Logarithmic cleaning tail from a spread of binding energies: iron on a heterogeneous chemical oxide in HCl

PROBLEM

A silicon wafer with a chemical oxide carries iron at an areal density N₀ = 10¹² cm⁻². It is held in HCl of constant composition at T = 298 K. The system is treated as a model with these premises:

• Each iron atom sits on its own site and leaves it by first-order desorption. Atoms do not move from site to site.
• The solution carries desorbed iron away, so there is no readsorption.
• The desorption barrier E equals the binding energy of the site. The rate constant is k(E) = ν exp(−E/kB T), with the same assumed prefactor ν = 10¹³ s⁻¹ for all sites.
• At t = 0 the iron is spread uniformly in E between the assumed limits Elo = 0.75 eV and Ehi = 1.05 eV.

Find
(a) the largest and smallest rate constants, kmax and kmin;
(b) the residue N after 6, 60, 600 and 6000 s;
(c) the loss per decade of time on the logarithmic tail;
(d) the times at which the residue reaches Na = 3 × 10¹¹ cm⁻² and Nb = 2 × 10¹¹ cm⁻².

SOLUTION

1. Formulas

Let W = Ehi − Elo and σ = kB T/W. The exponential integral is E₁(x) = ∫ₓ^∞ (e^(−s)/s) ds for x > 0, and γ is Euler's constant. In ln t, the time is divided by 1 s. Then

N/N₀ = σ [E₁(kmin t) − E₁(kmax t)],   (1)

d(N/N₀)/d ln t = −σ [exp(−kmin t) − exp(−kmax t)].   (2)

For kmax t ≫ 1 and kmin t ≪ 1, the residue follows the straight line

L(t) = σ [−γ − ln(kmin t)],   (3)

whose slope against ln t is −σ = −kB T/W. Both conditions can hold together when W ≫ kB T, because ln(kmax/kmin) = W/kB T.

2. Proof

Residue. The iron in an energy interval dE starts as N₀ dE/W and decays by the factor exp(−k(E) t). Adding all intervals gives

N/N₀ = (1/W) ∫ exp(−k(E) t) dE, from Elo to Ehi.

From k = ν exp(−E/kB T) follows dE = −kB T dk/k. The lower energy limit becomes kmax and the upper one kmin. The minus sign reverses the limits:

N/N₀ = σ ∫ (e^(−kt)/k) dk, from kmin to kmax.

With s = kt, this is the integral of e^(−s)/s from kmin t to kmax t, which is the difference of exponential integrals in (1).

Slope. Since dE₁(x)/dx = −e^(−x)/x, the derivative of E₁(kt) with respect to ln t is −e^(−kt). Applied to both terms of (1), this gives (2). The bracket in (2) lies between 0 and 1, so the curve is never steeper than σ.

Straight line. The exponential integral can be written as

E₁(x) = −γ − ln x + Ein(x), with Ein(x) = ∫₀ˣ [(1 − e^(−s))/s] ds.

Inserting this for the first term of (1) gives

N/N₀ − L = σ [Ein(kmin t) − E₁(kmax t)].   (4)

Because 1 − e^(−s) < s for s > 0, Ein(x) < x. Because 1/s < 1/y for s > y, E₁(y) < e^(−y)/y. The deviation (4) therefore lies between −σ exp(−kmax t)/(kmax t) and +σ kmin t. Both bounds vanish in the stated limits, which proves (3).

Meaning of the line. Inserting kmin = ν exp(−Ehi/kB T) into (3) gives

L = (Ehi − E*)/W, with E* = kB T [ln(νt) + γ].

While E* lies between Elo and Ehi, the line is the residue that would remain if all sites below E* were empty and all sites above it were full. This front climbs by kB T for each unit of ln t.

3. Numbers

(a) Rate constants

The thermal energy is kB T = 0.02568 eV and the width is W = 0.30 eV, so σ = 0.08560. The limits of the distribution give

kmax = (10¹³ s⁻¹) exp[−(0.75 eV)/(0.02568 eV)] = 2.07 s⁻¹,
kmin = (10¹³ s⁻¹) exp[−(1.05 eV)/(0.02568 eV)] = 1.75 × 10⁻⁵ s⁻¹.

The corresponding times are 1/kmax = 0.483 s and 1/kmin = 5.72 × 10⁴ s. All four times in part (b) lie between them.

(b) Residue

Equation (1) gives N, and N₀L is the straight line. The last column is the bracket of (2), which is the local slope divided by −σ.

t (s) | N (cm⁻²) | N₀L (cm⁻²) | slope/(−σ)
6 | 7.349 × 10¹¹ | 7.349 × 10¹¹ | 0.9999
60 | 5.379 × 10¹¹ | 5.378 × 10¹¹ | 0.9990
600 | 3.416 × 10¹¹ | 3.407 × 10¹¹ | 0.9896
6000 | 1.524 × 10¹¹ | 1.436 × 10¹¹ | 0.9005

At 6000 s the upper bound on N − N₀L is N₀ σ kmin t = 8.97 × 10⁹ cm⁻². The tabulated difference is 8.74 × 10⁹ cm⁻², which respects the bound.

The full residue (1) is compared with the straight line (3) as a function of time, for T = 298 K, ν = 10¹³ s⁻¹ and binding energies from 0.75 to 1.05 eV. Well between the marked times 1/kmax and 1/kmin the two curves nearly coincide. Outside this window the residue levels off towards N₀ at early times and towards zero at late times, while the line continues past both limits.

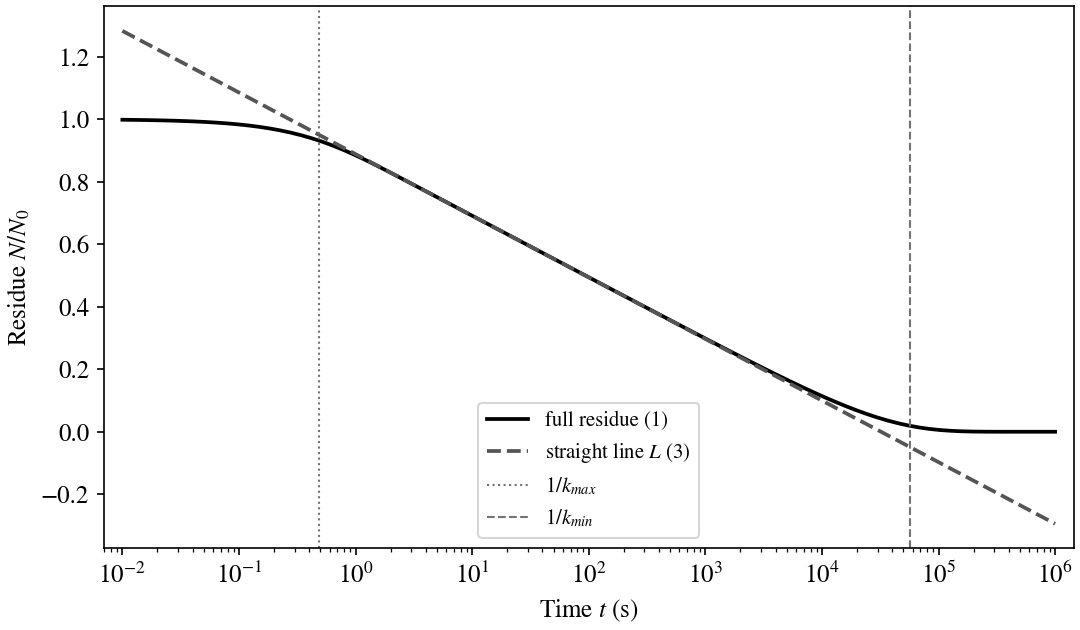

At 600 s the front of the line stands at E* = 0.948 eV.

(c) Loss per decade

One decade adds ln 10 to ln t. On the straight line the loss is

N₀ σ ln 10 = 1.971 × 10¹¹ cm⁻² per decade.

Equation (1) gives a loss of 1.963 × 10¹¹ cm⁻² between 60 s and 600 s. It is smaller than the line's value, as the bound on the slope requires.

(d) Times to the two targets

Setting L = Na/N₀ in (3) gives the estimate

t = (1/kmin) exp[−γ − Na W/(N₀ kB T)] = 966 s.

By (2), N falls strictly with time, so (1) has one root for each target between 0 and N₀. Solving (1) numerically gives

ta = 982 s for Na,
tb = 3290 s for Nb.

The step from Na to Nb multiplies the total time by tb/ta = 3.35. The slope bound supplies a lower limit for this factor. Since N/N₀ falls by less than σ per unit of ln t,

tb/ta > exp[(Na − Nb) W/(N₀ kB T)] = 3.22.

On the straight line, equal further reductions of the residue multiply the total time by equal factors.

RESULT

In this model, kmax = 2.07 s⁻¹ and kmin = 1.75 × 10⁻⁵ s⁻¹. The logarithmic tail removes 1.97 × 10¹¹ cm⁻² per decade of time. The residue reaches 3 × 10¹¹ cm⁻² after 982 s and 2 × 10¹¹ cm⁻² after 3290 s. These values rest on the assumed prefactor and energy limits.